## Inferring surface transport from drifting voids in a gold film

A gold film carries a current density $j=$ 1 × 10⁷ A/cm². Five separate voids, one at each temperature, are followed while they drift. Each void is a circular cylinder of radius $a$ that passes through the full thickness of the film. The readings below were made up for this exercise and rounded as data are. $T$ is the film temperature with the current on, and $\rho$ is the film resistivity, measured on a companion film.

| Void | $T$ (K) | $a$ (nm) | $\rho$ (nΩ m) | Speed $v$ (nm/s) |
|---|---|---|---|---|
| 1 | 450 | 120 | 40 | 0.031 |
| 2 | 475 | 150 | 42 | 0.060 |
| 3 | 500 | 100 | 45 | 0.24 |
| 4 | 525 | 180 | 47 | 0.27 |
| 5 | 550 | 140 | 49 | 0.77 |

All five voids move toward the cathode. The independent relative standard errors of each reading are 5% in $v$, 3% in $a$ and 1% in $\rho$. Two errors are common to all rows: 4% in $j$, and an offset of the thermometer with standard error 2 K. What do the data say about diffusion on the void surface and about the effective charge of the atoms there?

### The drift law

Let $x$ point along the conventional current, from anode to cathode. Far from the void the field is $E_0=\rho j$ along $x$. The void is insulating, the film is wide compared with $a$, and the field is quasi-static. With polar coordinates centred on the void, the potential that satisfies Laplace's equation and has no normal field at $r=a$ is

$$\phi=-E_0\left(r+\frac{a^2}{r}\right)\cos\theta .$$

The tangential field at the surface follows as

$$E_\theta=-\frac1a\left.\frac{\partial\phi}{\partial\theta}\right|_{r=a}=-2E_0\sin\theta .$$

Atoms move in a surface layer of thickness $\delta$ with isotropic diffusivity $D_s$. Each feels the force $Z^*eE_\theta$, where $e>0$ and $Z^*$ is the effective charge number. With atomic volume $\Omega$, the number crossing unit length of surface per unit time is

$$J_\theta=\frac{D_s\delta}{\Omega kT}\,Z^*eE_\theta .$$

Surface energy is taken as isotropic. The curvature of the circle is uniform, so capillarity adds no flux. Transport through the bulk and stress gradients are left out of the model.

Where the flux diverges, atoms are removed and the void surface advances outward. Its normal velocity is therefore

$$v_n=\frac{\Omega}{a}\frac{dJ_\theta}{d\theta}=-\frac{2D_s\delta Z^*eE_0}{kTa}\cos\theta .$$

A circle translating at velocity $V$ along $x$ has $v_n=V\cos\theta$. The two agree at every $\theta$, so the void moves without changing shape, with

$$V=-\frac{2D_s\delta Z^*e\rho j}{kTa}.$$

For $Z^*<0$, $V$ is positive and the void moves toward the cathode. The observed direction thus fixes the sign: $Z^*<0$.

For a spherical void in an unbounded conductor, $\phi=-E_0(r+a^3/2r^2)\cos\theta$ gives $E_\theta=-\tfrac32E_0\sin\theta$. The surface divergence is now $(a\sin\theta)^{-1}\,d(\sin\theta\,J_\theta)/d\theta$, and the factor 2 in $V$ becomes 3.

### What can be inferred

The speed $v=|V|$ contains $D_s$, $\delta$ and $Z^*$ through the product $P=D_s\delta|Z^*|$. Doubling $D_s$ and halving $|Z^*|$ leaves every speed unchanged, so these data cannot separate the factors. Each row gives one value of the product:

$$P_i=\frac{v_i\,kT_i\,a_i}{2e\rho_i j}.$$

Let $D_s=D_0e^{-Q/kT}$, with $D_0$, $\delta$ and $Z^*$ independent of temperature. With $x_i=1/kT_i$, $y_i=\ln(P_i/P_u)$ and $P_u=1$ nm³/s, the model is a straight line:

$$y_i=b-Qx_i,\qquad b=\ln\frac{D_0\delta|Z^*|}{P_u}.$$

| Void | $x_i$ (1/eV) | $P_i$ (nm³/s) |
|---|---|---|
| 1 | 25.8 | 1.80 × 10⁴ |
| 2 | 24.4 | 4.39 × 10⁴ |
| 3 | 23.2 | 1.15 × 10⁵ |
| 4 | 22.1 | 2.34 × 10⁵ |
| 5 | 21.1 | 5.21 × 10⁵ |

To first order, the independent relative errors $s_v$, $s_a$ and $s_\rho$ add in quadrature in the logarithm:

$$\sigma_y^2=s_v^2+s_a^2+s_\rho^2 .$$

This gives $\sigma_y=$ 0.0592, the same for all rows, so the least-squares fit needs no weights. With bars for means over the five rows and $S=\sum_i(x_i-\bar x)^2$,

$$Q=-\frac1S\sum_i(x_i-\bar x)y_i,\qquad b=\bar y+Q\bar x .$$

The results are $Q=$ 0.717 eV and $D_0\delta|Z^*|=P_ue^b=$ 1.9 × 10¹² nm³/s.

The residuals test the model. Their squared sum divided by $\sigma_y^2$ is $\chi^2=$ 2.4, below the value 3 expected for five independent readings and two fitted parameters. If the speed were instead taken as independent of radius, the factor $a_i$ would drop out of the fitted quantity and $s_a$ out of its error. The same fit would then give $\chi^2=$ 95, more than ten times as large. The data therefore favour the $1/a$ law over a speed independent of radius.

Inverse temperature $1/kT$ runs along the horizontal axis, and the product $P=D_s\delta|Z^*|$ is plotted on a logarithmic scale for the five voids, together with the fitted line for fixed $Q=$ 0.717 eV and $D_0\delta|Z^*|=$ 1.9 × 10¹² nm³/s. The points lie close to the line, while $P$ grows by a factor of 29 from the coldest void to the hottest.

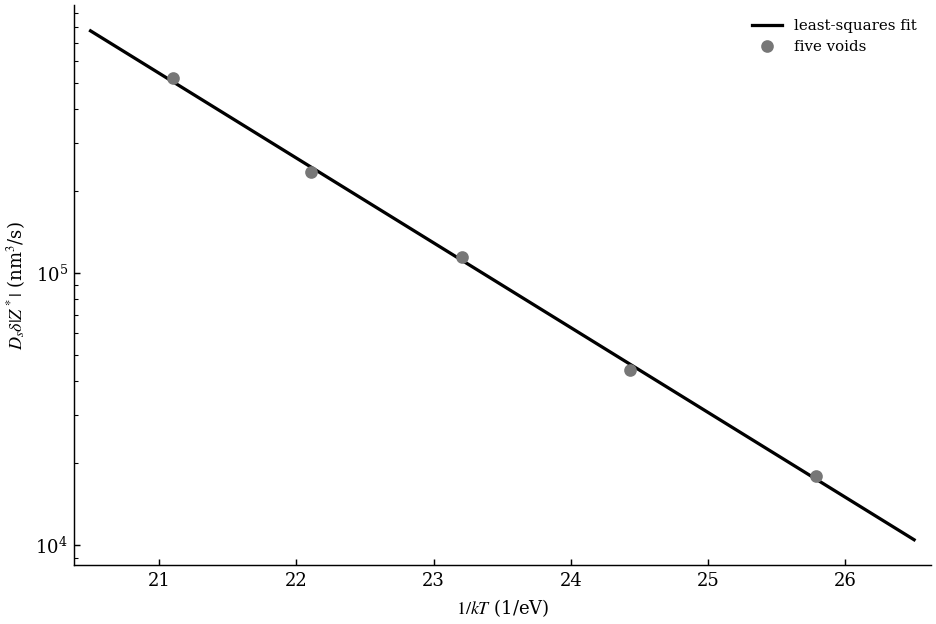

### How the errors carry through

**Independent errors.** Since $Q$ is a linear combination of the $y_i$,

$$\sigma_Q=\frac{\sigma_y}{\sqrt S},\qquad \sigma_b^2=\sigma_y^2\left(\frac15+\frac{\bar x^2}{S}\right).$$

The second formula uses the fact that $\bar y$ and $Q$ are uncorrelated, because $\sum_i(x_i-\bar x)=0$. Numerically, $\sigma_Q=$ 0.016 eV and $\sigma_b=$ 0.37. The errors of $b$ and $Q$ have the correlation coefficient $\bar x\sigma_Q/\sigma_b=$ 0.997: a larger $Q$ goes with a larger prefactor.

**Current density.** A relative error $\epsilon$ in $j$ shifts every $y_i$ by an amount of size $\epsilon$ to first order. It moves $b$ by the same amount and leaves $Q$ unchanged. Its standard error is written $s_j$.

**Temperature.** Let the true temperatures be $T_i+\Delta T$. To first order, $y_i$ changes by $k\Delta T\,x_i$ and $x_i$ by $-k\Delta T\,x_i^2$. Products of $\Delta T$ with the fit residuals are dropped. The combination $y_i+Qx_i$, which the model sets equal to the constant $b$, then changes by $k\Delta T(x_i-Qx_i^2)$. Refitting gives

$$\delta Q=k\Delta T\,(Qc-1),\qquad c=\frac1S\sum_i(x_i-\bar x)x_i^2 .$$

At the fixed abscissa $\bar x$, the fitted $\ln P$ shifts by

$$g=k\Delta T\left(\bar x-Q\,\overline{x^2}\right),$$

and the intercept shifts by $\delta b=g+\bar x\,\delta Q$. For $\Delta T=$ 2 K, $\delta Q=$ 0.0056 eV, smaller than $\sigma_Q$, while $g=$ −0.064 and $\delta b=$ 0.068.

**Combined result.** The three sources are independent of each other, so their contributions add in quadrature. The activation energy is $Q=$ 0.717 ± 0.017 eV. One standard error in $b$ multiplies or divides the prefactor $D_0\delta|Z^*|$ by 1.5.

Inside the measured range the product is better determined. At the temperature $1/(k\bar x)=$ 497 K,

$$\sigma_{\ln P}^2=\frac{\sigma_y^2}{5}+s_j^2+g^2 ,$$

so that $D_s\delta|Z^*|=$ 1.02 × 10⁵ nm³/s with a relative error of 8.0%. Here the thermometer offset makes the largest contribution.

The void geometry enters through one factor. For spheres in an unbounded conductor, 3 would replace 2. Every $P_i$, and with it the prefactor, would be multiplied by $2/3$, while $Q$ would stay the same.